\section*{Zero-reflectance condition for an absorbing bottom coating}

\subsection*{Premises and conventions}

A plane wave of vacuum wavelength $\lambda$ travels in the $+z$ direction through resist (medium 1, $z<0$), meets a coating (medium 2, $0<z<d$) and then a thick substrate (medium 3, $z>d$). Incidence is normal. The media are homogeneous, isotropic, linear and nonmagnetic, and the interfaces are flat and parallel. The resist is treated as a half-space, so no wave returns from its top surface. The substrate is also a half-space, so it carries no wave in the $-z$ direction.

Fields vary in time as $e^{-i\omega t}$. A forward wave in medium $j$ then varies as $\exp(2\pi i n_j z/\lambda)$, and absorption corresponds to a positive imaginary part of the index. The resist index $n_1$ and the substrate index $n_3$ are real and positive. The coating has
\begin{equation}
n_2=n+i\kappa,\qquad n>0,\quad \kappa>0 .
\label{eq:index}
\end{equation}
The interface coefficients, defined as ratios of electric-field amplitudes, are
\begin{equation}
r_{12}=\frac{n_1-n_2}{n_1+n_2},\qquad
r_{23}=\frac{n_2-n_3}{n_2+n_3}.
\label{eq:fresnel}
\end{equation}
Neither vanishes, because $n_2$ has a nonzero imaginary part while $n_1$ and $n_3$ are real. The amplitude $r$ reflected back into the resist is referred to the plane $z=0$, and the reflectance is $R=|r|^2$.

\subsection*{Statement}

\textbf{(a) Condition.} The reflectance is zero if and only if
\begin{equation}
\exp\!\left(\frac{4\pi i n_2 d}{\lambda}\right)=-\frac{r_{12}}{r_{23}} .
\label{eq:condition}
\end{equation}

\textbf{(b) Solutions.} Let $n>n_1>n_3$, with these three indices fixed. For each integer $m=0,1,2,\dots$ there is exactly one pair $(\kappa_m,d_m)$ with $\kappa_m>0$ and $d_m>0$ that satisfies \eqref{eq:condition}, and there are no other pairs. As $m$ increases, $\kappa_m$ decreases and $d_m$ increases. The two real conditions thus fix extinction coefficient and thickness once both the real index and the order $m$ are chosen.

\textbf{(c) Power.} At a zero of reflectance the fraction of the incident power that enters the substrate is
\begin{equation}
T=\frac{n_3}{n_1}\left|\frac{n_2^2-n_1^2}{n_2^2-n_3^2}\right| ,
\label{eq:T}
\end{equation}
and the fraction $1-T$ is absorbed in the coating.

\textbf{(d) Thickness error.} If the thickness departs from its zero-reflectance value by $\Delta$ at fixed indices, then
\begin{equation}
R=\left(\frac{\pi\,|n_2^2-n_1^2|}{n_1\lambda}\right)^{2}\Delta^2+O(\Delta^3).
\label{eq:error}
\end{equation}

\subsection*{Proof of (a): the layer formula}

Take unit incident amplitude and write the electric field $U(z)$ as
\begin{equation}
U(z)=
\begin{cases}
e^{2\pi i n_1z/\lambda}+r\,e^{-2\pi i n_1z/\lambda}, & z<0,\\
A\,e^{2\pi i n_2z/\lambda}+B\,e^{-2\pi i n_2z/\lambda}, & 0<z<d,\\
t\,e^{2\pi i n_3(z-d)/\lambda}, & z>d.
\end{cases}
\label{eq:fields}
\end{equation}
The tangential electric field is continuous at each interface. By Faraday's law the tangential magnetic field is $U'/(i\omega\mu_0)$, and since it is continuous too, so is $U'$.

Set $g=\exp(2\pi i n_2d/\lambda)$. Continuity at $z=d$ gives
\begin{equation}
Ag+\frac{B}{g}=t,\qquad n_2\left(Ag-\frac{B}{g}\right)=n_3t .
\label{eq:lower}
\end{equation}
Multiplying the first equation by $n_2$, then adding or subtracting the second, gives
\begin{equation}
2n_2Ag=(n_2+n_3)t,\qquad \frac{2n_2B}{g}=(n_2-n_3)t .
\label{eq:lower2}
\end{equation}
Eliminating $t$ yields
\begin{equation}
B=r_{23}P A,\qquad P=g^2=\exp\!\left(\frac{4\pi i n_2d}{\lambda}\right).
\label{eq:BA}
\end{equation}

Continuity at $z=0$ gives
\begin{equation}
1+r=A+B,\qquad n_1(1-r)=n_2(A-B).
\label{eq:upper}
\end{equation}
Multiply the first equation by $n_1$. Adding the second and then subtracting it produces
\begin{equation}
\begin{aligned}
2n_1&=(n_1+n_2)A+(n_1-n_2)B=(n_1+n_2)A\,(1+r_{12}r_{23}P),\\
2n_1r&=(n_1-n_2)A+(n_1+n_2)B=(n_1+n_2)A\,(r_{12}+r_{23}P).
\end{aligned}
\label{eq:upper2}
\end{equation}
The left side of the first line is nonzero, so both $A$ and $1+r_{12}r_{23}P$ are nonzero. Division gives
\begin{equation}
r=\frac{r_{12}+r_{23}P}{1+r_{12}r_{23}P}.
\label{eq:layer}
\end{equation}
Hence $r=0$ is equivalent to $r_{12}+r_{23}P=0$. Since $r_{23}\ne0$, this is \eqref{eq:condition}. \hfill$\square$

\subsection*{Proof of (b): two real equations and their roots}

Introduce the four positive lengths on the index axis
\begin{equation}
a_1=n-n_1,\quad a_3=n-n_3,\quad b_1=n+n_1,\quad b_3=n+n_3 .
\label{eq:ab}
\end{equation}
The assumption $n>n_1>n_3$ implies $a_1<a_3$ and $b_3<b_1$. Inserting \eqref{eq:index} into \eqref{eq:fresnel} gives
\begin{equation}
-\frac{r_{12}}{r_{23}}
=\frac{(a_1+i\kappa)(b_3+i\kappa)}{(a_3+i\kappa)(b_1+i\kappa)}
=e^{-L(\kappa)+i\varphi(\kappa)} .
\label{eq:polar}
\end{equation}
Each factor has a positive real part, so its argument is an arctangent. The modulus and phase are therefore determined by
\begin{equation}
L(\kappa)=\frac12\ln
\frac{(a_3^2+\kappa^2)(b_1^2+\kappa^2)}{(a_1^2+\kappa^2)(b_3^2+\kappa^2)},
\label{eq:L}
\end{equation}
\begin{equation}
\varphi(\kappa)=\arctan\frac{\kappa}{a_1}-\arctan\frac{\kappa}{a_3}
+\arctan\frac{\kappa}{b_3}-\arctan\frac{\kappa}{b_1}.
\label{eq:phi}
\end{equation}
The first two terms of \eqref{eq:phi} have a difference between $0$ and $\pi/2$, and so do the last two. Thus $0<\varphi<\pi$.

The left side of \eqref{eq:condition} has modulus $\exp(-4\pi\kappa d/\lambda)$ and phase $4\pi nd/\lambda$. Equality of two nonzero complex numbers means equal moduli and phases that differ by an integer multiple of $2\pi$. Condition \eqref{eq:condition} is therefore equivalent to
\begin{equation}
\frac{4\pi\kappa d}{\lambda}=L(\kappa),\qquad
\frac{4\pi n d}{\lambda}=\varphi(\kappa)+2\pi m ,
\label{eq:tworeal}
\end{equation}
with integer $m$. Because $0<\varphi<\pi$, a positive thickness requires $m\ge0$, and each $m\ge0$ gives a positive thickness.

Eliminating $d$ leaves one real equation for $\kappa$:
\begin{equation}
G_m(\kappa)=\kappa\,[\varphi(\kappa)+2\pi m]-nL(\kappa)=0 .
\label{eq:G}
\end{equation}
To count its roots, show first that $G_m$ increases. For any $a>0$,
\begin{equation}
\frac{d}{d\kappa}\left(\kappa\arctan\frac{\kappa}{a}\right)
=f\!\left(\frac{\kappa}{a}\right),\qquad
f(s)=\arctan s+\frac{s}{1+s^2},
\label{eq:f}
\end{equation}
and $f'(s)=2/(1+s^2)^2>0$. It follows that
\begin{equation}
\frac{d(\kappa\varphi)}{d\kappa}
=f\!\left(\frac{\kappa}{a_1}\right)-f\!\left(\frac{\kappa}{a_3}\right)
+f\!\left(\frac{\kappa}{b_3}\right)-f\!\left(\frac{\kappa}{b_1}\right)>0,
\label{eq:inc}
\end{equation}
because $a_1<a_3$ and $b_3<b_1$. The same inequalities give
\begin{equation}
L'(\kappa)=\kappa\left[
\frac1{a_3^2+\kappa^2}-\frac1{a_1^2+\kappa^2}
+\frac1{b_1^2+\kappa^2}-\frac1{b_3^2+\kappa^2}\right]<0 .
\label{eq:dec}
\end{equation}
So $G_m$ is strictly increasing for every $m\ge0$, and it has at most one root.

Next compare its limits. As $\kappa\to0^+$,
\begin{equation}
G_m(\kappa)\to-n\ln\frac{a_3b_1}{a_1b_3}<0 .
\label{eq:low}
\end{equation}
For large $\kappa$ use $\arctan(\kappa/a)=\pi/2-\arctan(a/\kappa)$ and $\kappa\arctan(a/\kappa)\to a$. The terms $\pi/2$ cancel in \eqref{eq:phi}, while $L\to0$, so
\begin{equation}
\lim_{\kappa\to\infty}G_0(\kappa)=a_3-a_1+b_1-b_3=2(n_1-n_3)>0 .
\label{eq:high}
\end{equation}
For $m\ge1$ the additional term $2\pi m\kappa$ makes $G_m$ tend to infinity. By continuity, each $G_m$ with $m\ge0$ has a root, which is unique by monotonicity. The thickness follows from
\begin{equation}
d_m=\frac{\lambda}{4\pi n}\,[\varphi(\kappa_m)+2\pi m].
\label{eq:d}
\end{equation}

For the ordering, $G_{m+1}(\kappa_m)=2\pi\kappa_m>0$. Since $G_{m+1}$ increases, its root lies below $\kappa_m$. Furthermore $\varphi(\kappa_{m+1})+2\pi(m+1)>2\pi m+\varphi(\kappa_m)$, because the first phase is positive and the second is smaller than $2\pi$. Thus $d_{m+1}>d_m$. \hfill$\square$

\subsection*{Proof of (c): where the power goes}

At $r=0$, equations \eqref{eq:upper} become $A+B=1$ and $n_2(A-B)=n_1$. Their solution for the forward amplitude is
\begin{equation}
A=\frac{n_2+n_1}{2n_2}.
\label{eq:A}
\end{equation}
Equation \eqref{eq:lower2} then gives $t=g(n_1+n_2)/(n_2+n_3)$. Squaring and inserting $g^2=P=-r_{12}/r_{23}$ yields
\begin{equation}
t^2=\left(\frac{n_2+n_1}{n_2+n_3}\right)^2
\frac{(n_2-n_1)(n_2+n_3)}{(n_2+n_1)(n_2-n_3)}
=\frac{n_2^2-n_1^2}{n_2^2-n_3^2}.
\label{eq:t2}
\end{equation}
The time-averaged energy flux along $z$ is $\operatorname{Im}(U^*U')/(2\omega\mu_0)$. It is proportional to $n_1$ in the resist, where $r=0$, and to $n_3|t|^2$ in the substrate, with the same factor. Their ratio is \eqref{eq:T}.

In the coating $U''=-(2\pi n_2/\lambda)^2U$, and $\operatorname{Im}n_2^2=2n\kappa$. Differentiating the flux and dividing its total loss by the incident flux gives the absorbed fraction
\begin{equation}
1-T=\frac{4\pi n\kappa}{n_1\lambda}\int_0^d|U(z)|^2\,dz .
\label{eq:absorbed}
\end{equation}
Zero reflectance thus does not mean complete absorption: the positive fraction $T$ enters the substrate. \hfill$\square$

\subsection*{Proof of (d): first-order response}

Differentiate \eqref{eq:layer} with respect to $d$ at a zero. The numerator vanishes there, so the derivative of the denominator does not contribute. With $dP/dd=(4\pi i n_2/\lambda)P$ and $r_{23}P=-r_{12}$,
\begin{equation}
\frac{dr}{dd}
=-\frac{4\pi i n_2}{\lambda}\,\frac{r_{12}}{1-r_{12}^2}.
\label{eq:drdd}
\end{equation}
From \eqref{eq:fresnel}, $1-r_{12}^2=4n_1n_2/(n_1+n_2)^2$. Hence
\begin{equation}
\frac{dr}{dd}
=-\frac{4\pi i n_2}{\lambda}\,\frac{n_1^2-n_2^2}{4n_1n_2}
=\frac{i\pi(n_2^2-n_1^2)}{n_1\lambda}.
\label{eq:slope}
\end{equation}
The Taylor expansion $r=(dr/dd)\Delta+O(\Delta^2)$ and $R=|r|^2$ give \eqref{eq:error}. \hfill$\square$

\subsection*{Numerical illustration}

Consider a model stack for ArF exposure at $\lambda=$ 193 nm: resist, an organic coating and silicon dioxide treated as a half-space. The assumed indices are $n_1=$ 1.70 for the resist, $n_3=$ 1.56 for the oxide and $n=$ 1.80 for the real part in the coating. They satisfy $n>n_1>n_3$, so statement (b) applies. Solving \eqref{eq:G} and inserting the roots into \eqref{eq:d} gives the first three solutions:

\begin{center}
\begin{tabular}{ccc}
$m$ & $\kappa_m$ & $d_m$ (nm)\\
\hline
0 & 0.763 & 1.56\\
1 & 0.140 & 57.2\\
2 & 0.0935 & 110
\end{tabular}
\end{center}

Choose $m=1$. At its root, \eqref{eq:phi} gives $\varphi=$ 0.424 rad and \eqref{eq:L} gives $L=$ 0.521. The phase equation in \eqref{eq:tworeal} then requires
\begin{equation}
d=\frac{\lambda(\varphi+2\pi)}{4\pi n}=\text{57.2 nm},
\label{eq:numphase}
\end{equation}
and the attenuation equation requires
\begin{equation}
d=\frac{\lambda L}{4\pi\kappa}=\text{57.2 nm}.
\label{eq:numatt}
\end{equation}
The two thicknesses agree, so the complex condition is met. By \eqref{eq:T}, 59.1 \% of the incident power enters the oxide and 40.9 \% is absorbed in the coating.

The plot below shows the thicknesses required by the two equations in \eqref{eq:tworeal} as functions of $\kappa$, with $\lambda=$ 193 nm, $n_1=$ 1.70, $n_3=$ 1.56 and $n=$ 1.80 held fixed. The attenuation curve crosses each phase curve once, and these crossings are the pairs $(\kappa_m,d_m)$ in the table. As $m$ increases, the crossing moves to smaller $\kappa$ and larger $d$.

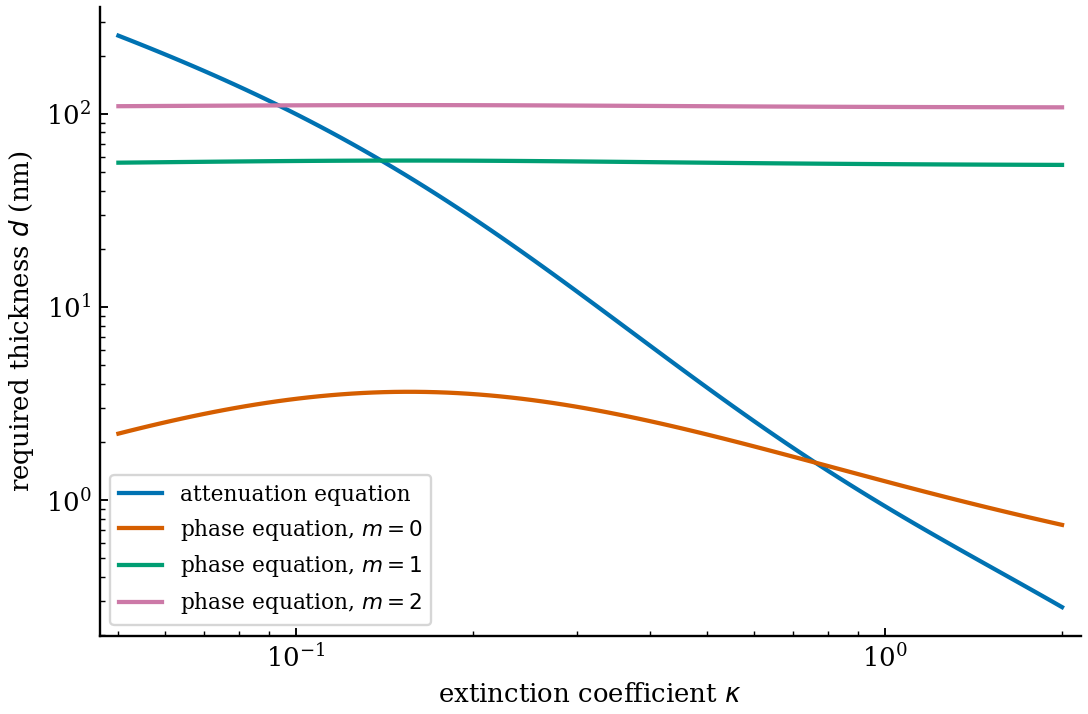

For a coating that is 5 nm too thick, the leading term of \eqref{eq:error} gives $R=$ 0.0831 \%, while the full formula \eqref{eq:layer} gives 0.0770 \%. Setting $d=0$ in \eqref{eq:layer} gives $r=(n_1-n_3)/(n_1+n_3)$ and hence $R=$ 0.184 \% for the model stack without its coating. With the assumed indices, the chosen zero-reflectance design is therefore $\kappa=$ 0.140 and $d=$ 57.2 nm.